**Model and conventions.** Dissolved copper with excess concentration $c(x,t)$ above solubility diffuses in a model semiconductor wafer with constant diffusivity $D$. The zone $0<x<w$ has no sinks and its surface $x=0$ reflects. The bulk $x>w$ is taken as semi-infinite and holds $n$ fixed, unsaturable spherical sinks per volume, of capture radius $r_0\ll n^{-1/3}$. Each captures $4\pi r_0Dc$ (steady, diffusion-limited), so

$$c_t=Dc_{xx}\ (x<w),\qquad c_t=Dc_{xx}-\frac{D}{l^2}c\ (x>w),\qquad l=\frac1{\sqrt{4\pi nr_0}}.$$

The cleaning time $\tau$ is the $1/e$ time of the slowest mode.

**(a) Dimensional analysis.** The equations contain $D$, $w$ and $l$, hence

$$\tau=\frac{w^2}{D}F(\lambda),\qquad \lambda=\frac lw .$$

**(b) The function $F$.** A localized mode decaying as $e^{-Dq^2t}$ is $\cos qx$ in the zone and proportional to $e^{-\kappa(x-w)}$ in the bulk, with $\kappa^2=l^{-2}-q^2$ and $\kappa>0$. Continuity of $c$ and $c_x$ gives $q\tan qw=\kappa$. Squaring and adding $q^2$ gives $q^2/\cos^2qw=l^{-2}$.

For $0<qw<\pi/2$ this reads $\cos qw=ql$. The left side falls from 1 to 0 while the right side rises from 0, so there is one root, with $ql<1$. Further localized modes need $\tan qw>0$ and have $qw>\pi$; extended modes decay at $D/l^2$ or faster. This root is therefore the slowest mode. With $y=qw$,

$$F=\frac1{y^2},\qquad \cos y=\lambda y .$$

**(c) Wide zone, $w\gg l$.** Put $y=\pi/2-\delta$. Then $\sin\delta=\lambda y$, and $\delta=\lambda y+\delta^3/6+\dots$ gives

$$y(1+\lambda)=\frac\pi2-\frac{\delta^3}{6}+\dots,\qquad \delta\simeq\frac{\pi\lambda}{2},$$

$$\tau=\frac{4(w+l)^2}{\pi^2D}\left[1+\frac{\pi^2}{12}\lambda^3+O(\lambda^4)\right].$$

The leading correction lengthens the zone by $l$.

**(d) Narrow zone, $w\ll l$.** Put $z=ql$ and $s=w/l$. Then $z=\cos sz=1-s^2/2+O(s^4)$, so

$$\tau=\frac{l^2+w^2}{D}\left[1+O(s^4)\right].$$

The tail length is $1/\kappa\simeq l^2/w$.

**(e) Regimes of each parameter, the others fixed.**

| Parameter | Small | Large |
|---|---|---|
| $w$ | $(l^2+w^2)/D$ | $4(w+l)^2/(\pi^2D)$ |
| $n$ or $r_0$ | $\dfrac{1}{4\pi nr_0D}+\dfrac{w^2}{D}$ | $\dfrac{4w^2}{\pi^2D}\left(1+\dfrac{2}{w\sqrt{4\pi nr_0}}\right)$ |
| $D$ | $\propto1/D$ | $\propto1/D$ |

The entries for $r_0$ hold within $r_0\ll n^{-1/3}$.

**(f) Crossover.** The leading terms $l^2/D$ and $4w^2/(\pi^2D)$ are equal at

$$w=\frac{\pi l}{2},\qquad n_\times=\frac{\pi}{16r_0w^2}.$$

There the root of (b) gives 2.83 times their common value. $D$ has no crossover.

**(g) Numbers.** Take $w=$ 50 µm at 300 °C, with assumed $D=$ 10⁻⁵ cm²/s at this temperature, assumed $n=$ 10¹⁰ cm⁻³ and assumed $r_0=$ 50 nm.

- Capture length: $l=$ 12.6 µm, so $\lambda=$ 0.252.
- Crossover density: $n_\times=$ 1.57 × 10⁹ cm⁻³. The assumed $n$ lies above it, on the wide-zone side.
- Root: $qw=$ 1.250, hence $\tau=$ 1.60 s.
- Wide-zone formula $4(w+l)^2/(\pi^2D)$: 1.59 s, below the root's value by 0.70 %.
- Reduction of the mode amplitude by a factor 100: $\tau\ln f$ with $f=$ 100 gives 7.37 s.

These times belong to the model with its assumed $D$, $n$ and $r_0$.

The cleaning time $\tau$ from the root of (b) is plotted against the sink density $n$, together with the two leading terms of (f), for fixed $w=$ 50 µm, $D=$ 10⁻⁵ cm²/s and $r_0=$ 50 nm. It follows $l^2/D$ at low density and levels off towards $4w^2/(\pi^2D)$ at high density. Around $n_\times$, where the leading terms cross, the full result passes smoothly from one regime to the other and lies well above both.

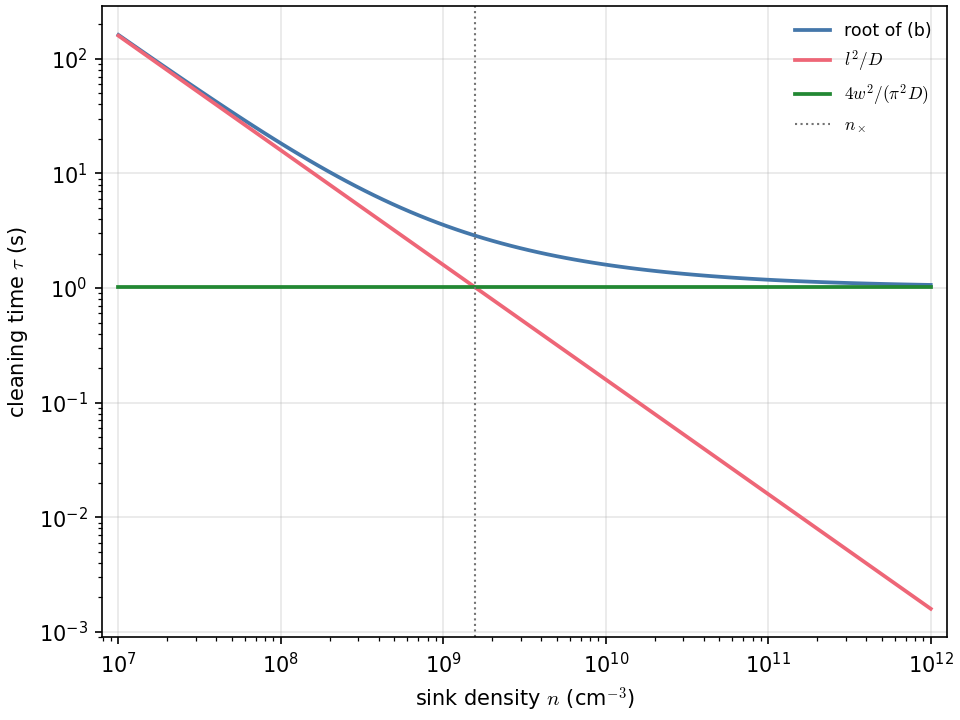

